\section*{Lead self-energy and grid error in a nanosheet channel}

An electron moves along $x$ in one subband of a nanosheet transistor. The subband is parabolic with effective mass $m$, and its bottom lies at the constant energy $U$ in the leads. The transverse motion separates, so one coordinate remains. The aim is to replace each semi-infinite lead by one complex number, and then to find how far the grid's energy and velocity depart from those of the parabolic band.

The numbers belong to a model nanosheet with an assumed mass of 0.19 free-electron masses. The grid spacing is $a=$ 0.25 nm, and the electron energy is $E-U=$ 0.2 eV.

\section*{1. The grid and its band}

Put points at $x=na$ and replace the second derivative by the central difference. With
\begin{equation}
t=\frac{\hbar^2}{2ma^2},
\end{equation}
the Schr\"odinger equation in a uniform region becomes
\begin{equation}
(E-U-2t)\,\psi_n+t\,(\psi_{n-1}+\psi_{n+1})=0 .
\end{equation}
Each site has energy $U+2t$, and the matrix element between neighbours is $-t$.

\paragraph{Stop and predict.} Insert $\psi_n=e^{ikna}$. Which function of $k$ replaces the parabola?

The two neighbours contribute $2\cos ka$. Writing $\theta=ka$,
\begin{equation}
E-U=2t(1-\cos\theta)=4t\sin^2\frac{\theta}{2}.
\end{equation}
Propagating waves therefore need $0<E-U<4t$. Take $0<\theta<\pi$, and let the time factor be $e^{-iE\,\mathrm{time}/\hbar}$. The group velocity is
\begin{equation}
v=\frac{1}{\hbar}\frac{dE}{dk}=\frac{2ta}{\hbar}\sin\theta>0 ,
\end{equation}
so $e^{ikna}$ carries current towards increasing $n$.

For the model sheet, $t=$ 3.21 eV. Solving the band equation for the wave number gives
\begin{equation}
\theta=2\arcsin\sqrt{\frac{E-U}{4t}},
\end{equation}
which is 0.250 here.

\section*{2. Removing a lead}

Let a device end at site $0$, and let a uniform lead occupy $n=1,2,3,\ldots$. The retarded Green function solves $(z-H)G=1$ with $z=E+i\eta$, where $\eta>0$ tends to zero at the end. Take one column of $G$ whose source lies in the device, and call its entries $G_n$. The lead rows then have no source:
\begin{equation}
(z-U-2t)\,G_n+t\,(G_{n-1}+G_{n+1})=0,\qquad n\ge 1 .
\end{equation}

\paragraph{Stop and predict.} This recursion has solutions $\lambda^n$. How many values of $\lambda$ are there, and which one does the lead select?

Substitution gives
\begin{equation}
\lambda+\frac1\lambda=2-\frac{z-U}{t}.
\end{equation}
The two roots have product 1. If both lay on the unit circle, the left side would be real, which contradicts $\eta>0$. One root therefore lies inside the circle and the other outside. For a Hermitian Hamiltonian and a nonreal energy, each column of $G$ is square-summable, so the lead selects the root inside:
\begin{equation}
G_n=\lambda^n G_0,\qquad |\lambda|<1 .
\end{equation}

To identify this root, give $\theta$ a small positive imaginary part $\delta$. Then
\begin{equation}
\mathrm{Im}\,\bigl[2t\bigl(1-\cos(\theta+i\delta)\bigr)\bigr]=2t\sin\theta\,\sinh\delta>0,
\qquad \bigl|e^{i(\theta+i\delta)}\bigr|=e^{-\delta}<1 .
\end{equation}
A positive $\eta$ thus goes with a positive $\delta$, and the selected root tends to $\lambda=e^{i\theta}$ as $\eta\to0$. It is the outgoing wave.

Now look at the row of site $0$. Its link to the lead contributes $tG_1=te^{i\theta}G_0$. The same term arises if the lead is deleted and an energy $\Sigma$ is added to site $0$, because that addition contributes $-\Sigma G_0$. Hence
\begin{equation}
\boxed{\;\Sigma=-t\,e^{ika},\qquad E-U=2t(1-\cos ka)\;}
\end{equation}
No approximation entered after the grid was chosen. The premises were a uniform lead, coupling between nearest neighbours, and a link $-t$ between device and lead.

\paragraph{Check by removing one site.} Cutting the first site off a semi-infinite uniform lead leaves the same lead. The self-energy must therefore satisfy
\begin{equation}
\Sigma=\frac{t^2}{E-U-2t-\Sigma}.
\end{equation}
With $\Sigma=-te^{i\theta}$ the denominator is $-2t\cos\theta+te^{i\theta}=-te^{-i\theta}$, and the right side returns $-te^{i\theta}$.

For the model sheet, $\Sigma$ has real part −3.11 eV and imaginary part −0.795 eV. The negative imaginary part describes escape into the lead. Its strength is
\begin{equation}
\Gamma=i(\Sigma-\Sigma^*)=2t\sin\theta=\frac{\hbar v}{a},
\end{equation}
so the broadening contains the grid velocity, not the parabolic one.

\section*{3. The smallest model: one retained site}

Keep site $0$ alone, with one lead on each side. Let its energy be $U+2t+V$, where $V$ is a barrier on this single site. The infinite chain has become a $1\times1$ matrix.

\paragraph{Stop and predict.} Both leads act on the same site. Write down $G$ before reading on, and simplify it for $V=0$.

Each lead adds $-te^{i\theta}$, so
\begin{equation}
G=\frac{1}{E-U-2t-V-2\Sigma}
=\frac{1}{-2t\cos\theta-V+2te^{i\theta}}
=\frac{1}{i\Gamma-V}.
\end{equation}

To obtain the transmission, send in a wave from the left:
\begin{equation}
\psi_n=e^{i\theta n}+r\,e^{-i\theta n}\quad(n\le0).
\end{equation}
Since $r=\psi_0-1$, the left neighbour has amplitude
\begin{equation}
\psi_{-1}=e^{i\theta}\psi_0-2i\sin\theta .
\end{equation}
The first term is the self-energy of the left lead. The second is a source. The row of site $0$ becomes
\begin{equation}
(E-U-2t-V-2\Sigma)\,\psi_0=i\Gamma,\qquad \psi_0=i\Gamma G .
\end{equation}
The transmitted wave is $\psi_0e^{i\theta n}$ for $n\ge0$. The two leads have equal velocities, so the transmission probability is
\begin{equation}
T=|\psi_0|^2=\Gamma^2|G|^2=\frac{1}{1+(V/\Gamma)^2}.
\end{equation}
For $V=0$ this gives $T=1$ at each energy inside the band. The removed leads cause no reflection.

With an assumed barrier $V=$ 0.5 eV, the model sheet has $\Gamma=$ 1.59 eV and $T=$ 0.9100.

\paragraph{Stop and predict.} In the continuum, the matching barrier is $Va\,\delta(x)$. At the same $k$, does it transmit more or less than the grid barrier?

Let $v_{\mathrm c}=\hbar k/m$ be the parabolic velocity. Continuity gives $1+r=\tau$, where $\tau$ is the transmitted amplitude. The jump of the derivative gives
\begin{equation}
ik\tau-ik(1-r)=\frac{2mVa}{\hbar^2}\,\tau .
\end{equation}
Eliminating $r$,
\begin{equation}
T_{\mathrm c}=|\tau|^2=\frac{1}{1+\left(Va/\hbar v_{\mathrm c}\right)^2}.
\end{equation}
The grid result has the same form, with $v$ in place of $v_{\mathrm c}$. Since $v/v_{\mathrm c}=\sin\theta/\theta<1$, the continuum barrier transmits more. Its value is $T_{\mathrm c}=$ 0.9117. The ratio of reflected to transmitted current is larger on the grid by the factor
\begin{equation}
\left(\frac{\theta}{\sin\theta}\right)^2=1+\frac{\theta^2}{3}+\cdots,
\end{equation}
which equals 1.021 for the sheet. The one-site model thus displays both parts of the subject: a lead removed without reflection, and a velocity changed by the grid.

\section*{4. Comparison with a general device}

Let the device have sites $1,\ldots,N$ and any finite Hermitian Hamiltonian $H_D$. The argument of Section 2 used no property of $H_D$ except that it is Hermitian. The left lead therefore changes the diagonal element of site $1$, and the right lead that of site $N$:
\begin{equation}
G=\left[E-H_D-\Sigma_L-\Sigma_R\right]^{-1}.
\end{equation}
Here $\Sigma_L$ and $\Sigma_R$ are matrices with the single nonzero entry $-te^{i\theta}$ at their respective end sites, for equal leads. For $N=1$ the two entries fall on one site, which gives the $2\Sigma$ of the small model.

\paragraph{Stop and predict.} For a uniform device of $N$ sites, how should $G_{jl}$ depend on the distance between sites $j$ and $l$?

A source at $l$ sends outgoing waves both ways:
\begin{equation}
G_{jl}=\frac{e^{i\theta|j-l|}}{2it\sin\theta}.
\end{equation}
Rows with $j\ne l$ vanish by the band equation. At an end site, the missing neighbour would hold $e^{i\theta}$ times the end amplitude, and the self-energy supplies this term. The row $j=l$ gives
\begin{equation}
\frac{-2t\cos\theta+2te^{i\theta}}{2it\sin\theta}=1 .
\end{equation}
The modulus $|G_{N1}|=1/\Gamma$ does not depend on $N$. Adding uniform sites to the one-site device changes the phase of the transmitted wave and leaves $T=1$.

\section*{5. Grid error at fixed wave number}

The parabolic energy at the same $k$ is $E_{\mathrm c}-U=\hbar^2k^2/(2m)=t\theta^2$. Dividing the grid values by the parabolic ones gives
\begin{equation}
\frac{E-U}{E_{\mathrm c}-U}=\left[\frac{\sin(\theta/2)}{\theta/2}\right]^2
=1-\frac{\theta^2}{12}+\cdots,
\end{equation}
\begin{equation}
\frac{v}{v_{\mathrm c}}=\frac{\sin\theta}{\theta}=1-\frac{\theta^2}{6}+\cdots .
\end{equation}

\paragraph{Stop and predict.} Why is the leading velocity deficit twice the leading energy deficit?

The energy correction is proportional to $k^4$ and the parabola to $k^2$. Differentiation multiplies them by $4/k$ and $2/k$, so the relative correction doubles.

The table takes three grids. In each row, $\theta$ is found from $E-U=$ 0.2 eV, and the parabolic band is then evaluated at that row's $k$. Deficits are in percent.

\begin{center}
\begin{tabular}{cccccc}
\hline
$a$ (nm) & $\theta$ & energy & $\theta^2/12$ & velocity & $\theta^2/6$\\
\hline
0.25 & 0.250 & 0.521 & 0.522 & 1.04 & 1.04\\
0.500 & 0.505 & 2.10 & 2.12 & 4.19 & 4.25\\
1 & 1.05 & 8.79 & 9.11 & 17.3 & 18.2\\
\hline
\end{tabular}
\end{center}

On the coarsest grid, both leading terms exceed the full deficits.

\section*{6. Grid error at fixed energy}

In a transport calculation the energy is often the prescribed quantity. The parabolic wave number $k_{\mathrm c}$ then obeys $t(k_{\mathrm c}a)^2=E-U$, or
\begin{equation}
k_{\mathrm c}a=2\sin\frac{\theta}{2}.
\end{equation}

\paragraph{Stop and predict.} Is the velocity still low by $\theta^2/6$?

The grid wave number is now too large:
\begin{equation}
\frac{k}{k_{\mathrm c}}=\frac{\theta/2}{\sin(\theta/2)}=1+\frac{\theta^2}{24}+\cdots .
\end{equation}
This restores part of the lost velocity. Comparing $v$ with $\hbar k_{\mathrm c}/m$,
\begin{equation}
\frac{v}{\hbar k_{\mathrm c}/m}=\frac{\sin\theta}{2\sin(\theta/2)}=\cos\frac{\theta}{2}
=\sqrt{1-\frac{E-U}{4t}}=1-\frac{\theta^2}{8}+\cdots .
\end{equation}
The coefficients agree with the previous section, since $-1/6+1/24=-1/8$. For the model sheet at spacing 0.25 nm, the wave number is high by 0.262\% and the velocity low by 0.782\%.

The plot below shows the three ratios of grid to parabolic values across the band; they depend on $\theta$ alone. The vertical lines mark the finest and coarsest grids of the table, at $E-U=$ 0.2 eV. The velocity falls less at fixed energy than at fixed wave number, but both velocity ratios go to zero at the top of the band, where the energy ratio stays finite.

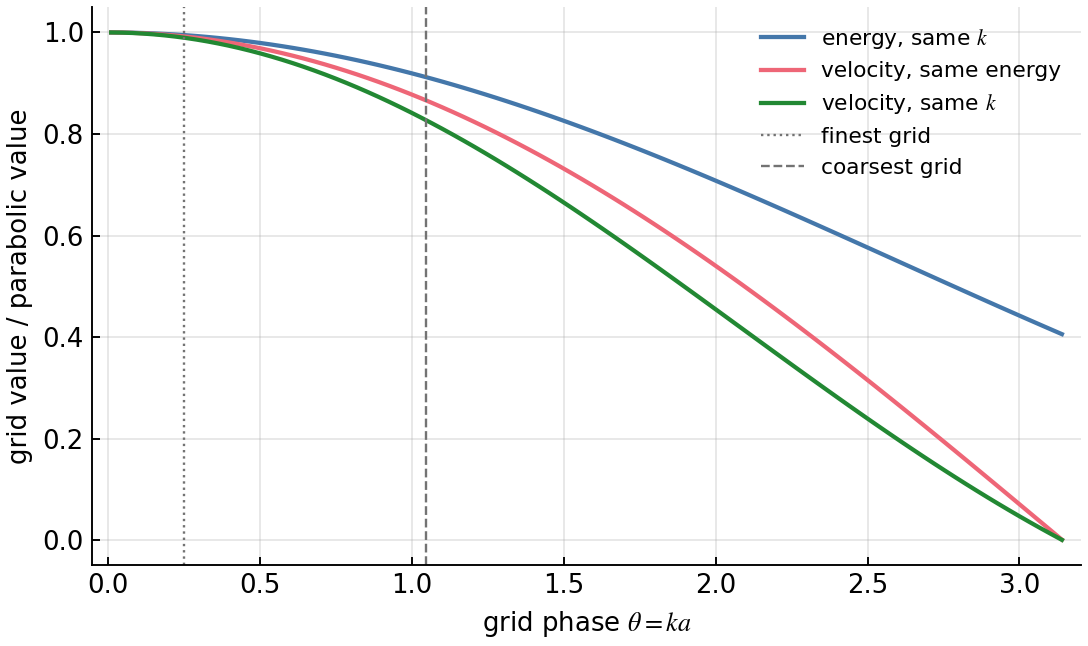

\section*{7. The wrong wave number in the self-energy}

Suppose the right lead is given $\Sigma'=-te^{ik_{\mathrm c}a}$, with the parabolic wave number at the same energy. The left lead keeps the correct $\Sigma$, and the barrier is absent.

\paragraph{Stop and predict.} Will the one-site device still transmit without reflection?

Write $\phi=k_{\mathrm c}a$. The source is unchanged, so
\begin{equation}
r=i\Gamma G-1=\frac{2i\sin\theta}{e^{i\phi}-e^{-i\theta}}-1
=\frac{e^{i\theta}-e^{i\phi}}{e^{i\phi}-e^{-i\theta}} .
\end{equation}
The moduli of numerator and denominator give
\begin{equation}
|r|^2=\frac{\sin^2[(\theta-\phi)/2]}{\sin^2[(\theta+\phi)/2]} .
\end{equation}
The reflection vanishes for $\phi=\theta$. With $\phi=2\sin(\theta/2)$, the difference $\theta-\phi$ starts as $\theta^3/24$, and $|r|$ therefore starts as $\theta^2/48$. The reflected fraction is 1.74 × 10⁻⁶ for the model sheet at the finest spacing and 7.58 × 10⁻⁴ at the coarsest. The self-energy must use the wave number of the grid on which the device is solved.

\section*{8. Two problems with answers}

\paragraph{Problem 1.} Find the self-energy of the model sheet at $E-U=-$0.2 eV, on the grid of spacing 0.25 nm.

\emph{Answer.} Below the band, set $k=i\kappa$ with $\kappa>0$, which selects the decaying root. Then $4t\sinh^2(\kappa a/2)=U-E$ and $\Sigma=-te^{-\kappa a}$. The values are $\kappa a=$ 0.249 and $\Sigma=$ −2.50 eV. This $\Sigma$ is real, so $\Gamma=0$ and the lead carries no current away.

\paragraph{Problem 2.} On the same grid, up to which energy does the velocity at fixed energy stay within 1\% of the parabolic value?

\emph{Answer.} Let $p$ be the permitted relative deficit. The condition $\cos(\theta/2)\ge1-p$ gives
\begin{equation}
E-U\le4t\left[1-(1-p)^2\right],
\end{equation}
which is 0.255 eV.